Least noise temperature of a varactor amplifier, inferred from noise readings

PROBLEM

A GaAs varactor serves as a reflection amplifier at the signal frequency fs = 4 GHz. It is modelled as a constant resistance Rs at temperature Td in series with a small-signal elastance (reciprocal capacitance), which a pump of frequency fp drives as

S(t) = S0 + 2S1 cos(ωp t), S1 > 0.

Here ω = 2πf for every frequency. The idler frequency is fi = fp − fs, and the characteristic frequency fm of the pumped diode is defined by ωm = 2πfm = S1/Rs. The signal circuit is fed by a line of real impedance R0, on which an ideal circulator separates the incident and reflected waves.

The parameters Td, Rs and S1 are unknown and are the same in four runs. In each run the circuits are retuned, R0 is set for a power gain G = 100, and the effective input noise temperature Te is read. The data are made for this exercise and rounded as readings are.

Run    fp (GHz)    Te (K)
1      24          65.6
2      34          49.0
3      44          43.7
4      94          46.1

In run 3 the setting is R0 = 52.6 Ω, with an independent relative standard uncertainty κ = 1.0 %. Each Te has an independent relative standard uncertainty ε = 1.0 %. All four also share one calibration error of relative standard uncertainty η = 2.0 %. The frequencies fs and fp and the gain are taken as free of error.

(a) Derive Te as a function of the pump frequency.
(b) Find the least noise temperature at high gain and the pump frequency that gives it.
(c) Infer fm and Td.
(d) Derive their uncertainties.
(e) Infer Rs and S1, with uncertainties.
(f) Predict the optimum of (b), with uncertainties.

Premises: Small-signal currents flow at fs and at fi ≠ fs, and all other sidebands see an open circuit. Lossless inductors cancel the reactance of S0 in both circuits. The idler is loaded by Rs alone. The noise source of the model is Rs, which obeys Nyquist's theorem in its classical form (hf ≪ kB Td). In a narrow band B it supplies uncorrelated voltages Es and Ei at the two frequencies, each of mean square 4kB Td Rs B. Phasors are rms values with time factor exp(jωt), and a star denotes the complex conjugate. Errors are carried to first order.

SOLUTION

(a) Noise temperature

The voltage across the elastance is S(t)q(t), and a current phasor I carries the charge phasor I/(jω). Since ωp = ωs + ωi, the pumped term turns a charge Q at either frequency into a voltage S1Q* at the other. With V the voltage at the signal terminals, the signal equation and the conjugated idler equation are

V = Rs Is + j(S1/ωi) Ii* + Es,
0 = Rs Ii* − j(S1/ωs) Is + Ei*.

Eliminating Ii* gives V = −Rneg Is + E, where

Rneg = Rs(a − 1), a = fm²/(fs fi),   (1)
E = Es − j(fm/fi) Ei*.

The resistance is negative for a > 1. We take R0 > Rneg, so that the net resistance of the signal loop is positive. The gain is the squared reflection coefficient:

G = [(R0 + Rneg)/(R0 − Rneg)]², so that G − 1 = 4R0 Rneg/(R0 − Rneg)².   (2)

The voltage E sends the power R0⟨|E|²⟩/(R0 − Rneg)² into the line, and by definition this equals G kB Te B. Because Es and Ei are uncorrelated, ⟨|E|²⟩ = 4kB Td Rs B(1 + fm²/fi²). With r = fs/fm and x = fi/fm, equations (1) and (2) then give

Te = (1 − 1/G) T, T = Td g, g = r(1 + x²)/[x(1 − rx)].   (3)

Thus T is the noise temperature in the limit of high gain. The condition a > 1 becomes 0 < x < 1/r.

(b) Optimum

At fixed r,

dg/dx = r(x² + 2rx − 1)/[x²(1 − rx)²].

The numerator changes from negative to positive at x0 = √(1 + r²) − r. There 1 − rx0 = (1 + x0²)/2 is positive, so x0 lies in the allowed range and is the minimum, with g = 2r/x0. Using 1/x0 = r + √(1 + r²) and fp = fm(x + r), we obtain

Tmin = 2Td r[r + √(1 + r²)], reached at fp,opt = √(fs² + fm²).   (4)

(c) Inversion

Each reading gives Tₙ = Te,ₙ/(1 − 1/G), n = 1 to 4. Written in frequencies, g = (fs/fi)(fm² + fi²)/(fm² − fs fi). Its logarithmic sensitivity to fm at fixed fi is

b = −∂ ln g/∂ ln fm = 2/(1 − rx) − 2/(1 + x²).   (5)

Both terms, taken with their signs, increase with x. The ratio of a reading at lower pump frequency to one at higher pump frequency is therefore a strictly increasing function of fm, and Td cancels from it. Two error-free runs would fix fm uniquely, and either of them would then fix Td.

The four readings have equal relative uncertainties, so we minimise Σρₙ², with residuals ρₙ = ln[Tₙ/(Td gₙ)]. The conditions for a minimum are

Σρₙ = 0, Σbₙρₙ = 0.   (6)

Let a bar denote the mean over the runs, and take temperatures in kelvin inside logarithms. The first condition makes Td the geometric mean of the four values Tₙ/gₙ. The second then becomes an equation for fm alone:

Σ(bₙ − b̄) ln(Tₙ/gₙ) = 0.

Its numerical solution is fm = 59.99 GHz, which gives Td = 290.1 K and the following values.

Run    Tₙ (K)    xₙ       bₙ       ρₙ (%)
1      66.26     0.333    0.246    0.48
2      49.49     0.500    0.469    -1.07
3      44.14     0.667    0.709    0.63
4      46.57     1.500    1.607    -0.04

The sum χ² = Σρₙ²/ε² is 1.78. Four readings and two fitted parameters give it an expected value of 2, so the scatter agrees with the stated ε. All four runs satisfy x < 1/r, and the largest value of hfi/(kB Td) is 0.015, in keeping with the premises.

(d) Propagation of errors

Let reading n have the relative error eₙ. Its residual changes by

δρₙ = eₙ − δ ln Td + bₙ δ ln fm.

We insert this in (6) and drop products of residuals with errors, which are of second order. With D = Σ(bₙ − b̄)², the result is

δ ln fm = −Σ(bₙ − b̄)eₙ/D,
δ ln Td = ē + b̄ δ ln fm.   (7)

Since Σ(bₙ − b̄) = 0, the shared calibration error drops out of fm and passes wholly into Td. For the same reason ē and δ ln fm are uncorrelated. The variance of ē is η² + ε²/4, so the relative standard uncertainties are

σm = ε/√D for fm,
σd = √(η² + ε²/4 + b̄²σm²) for Td.

Here b̄ = 0.758 and D = 1.070, giving σm = 0.97 % and σd = 2.19 %:

fm = (59.99 ± 0.58) GHz,
Td = (290.1 ± 6.3) K.

The precision of fm is set by the spread of the bₙ. Without run 4, the same formula at the same parameters would give σm = 3.1 %, more than three times as much.

(e) Resistance and elastance

By (3), the noise readings contain Rs and S1 through their ratio alone. The gain setting separates them. For R0 > Rneg, equation (2) gives in run 3

Rneg = R0(√G − 1)/(√G + 1) = 43.0 Ω.

In that run a = 22.49. Then Rs = Rneg/(a − 1) by (1), and S1 = 2πfm Rs. Because a is proportional to fm²,

δ ln Rs = δ ln R0 − [2a/(a − 1)] δ ln fm,
δ ln S1 = δ ln R0 − [(a + 1)/(a − 1)] δ ln fm.

The errors δ ln R0 and δ ln fm are independent, with standard deviations κ and σm, so their contributions add in quadrature:

Rs = (2.003 ± 0.045) Ω,
S1 = (0.755 ± 0.011) pF⁻¹.

(f) Predicted optimum

The fit gives r = 0.0667. Differentiating (4),

δ ln Tmin = δ ln Td − b0 δ ln fm, b0 = 1 + r/√(1 + r²) = 1.067.

The errors of Td and fm are correlated. Equation (7) expresses the result through the uncorrelated pair ē and δ ln fm:

δ ln Tmin = ē − (b0 − b̄) δ ln fm.

The relative standard uncertainty of Tmin is therefore

√[η² + ε²/4 + (b0 − b̄)²σm²] = 2.08 %.

The calibration supplies more than nine tenths of this variance. For the pump frequency, (4) gives δfp,opt = (fm/fp,opt) δfm, which is free of the calibration error. The model amplifier thus has

Tmin = (41.36 ± 0.86) K
at fp,opt = (60.12 ± 0.58) GHz.

This pump frequency lies between those of runs 3 and 4. At the gain G = 100, a run there is predicted by (3) to read Te = 40.9 K, below all four given readings.

The optimum (4) is the minimum of equation (3), which is plotted against the pump frequency together with the four readings, for fs = 4 GHz, G = 100 and the fitted values fm = 59.99 GHz and Td = 290.1 K. Over the range shown, the part of Te due to the idler voltage Ei falls as fp rises, while the part due to Es grows. Their sum has a shallow minimum of 40.9 K at 60.12 GHz, and only run 4 lies on its rising side.

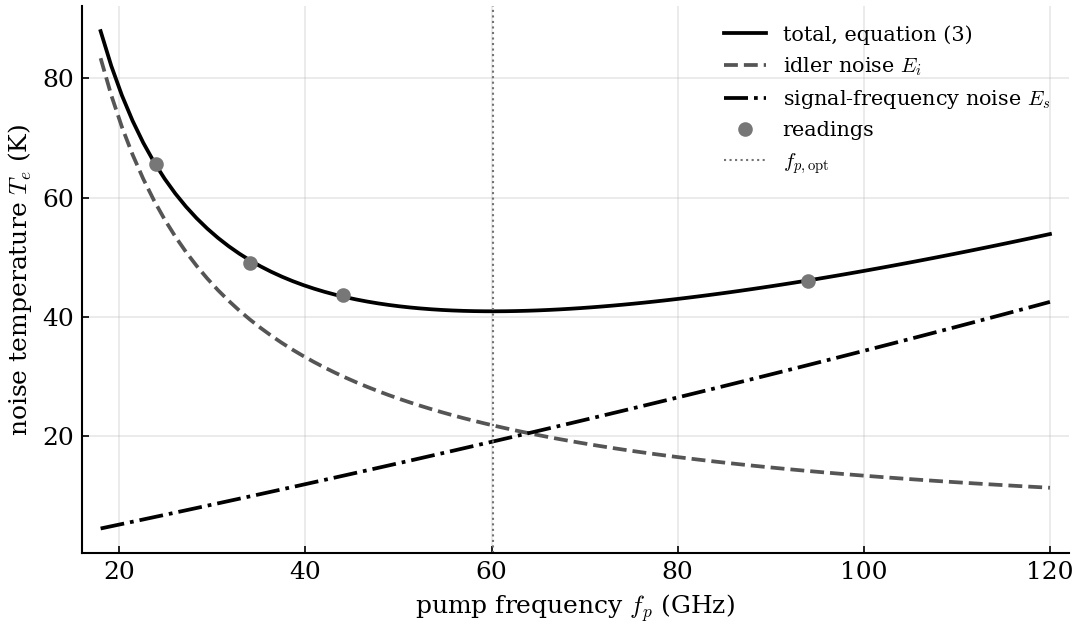

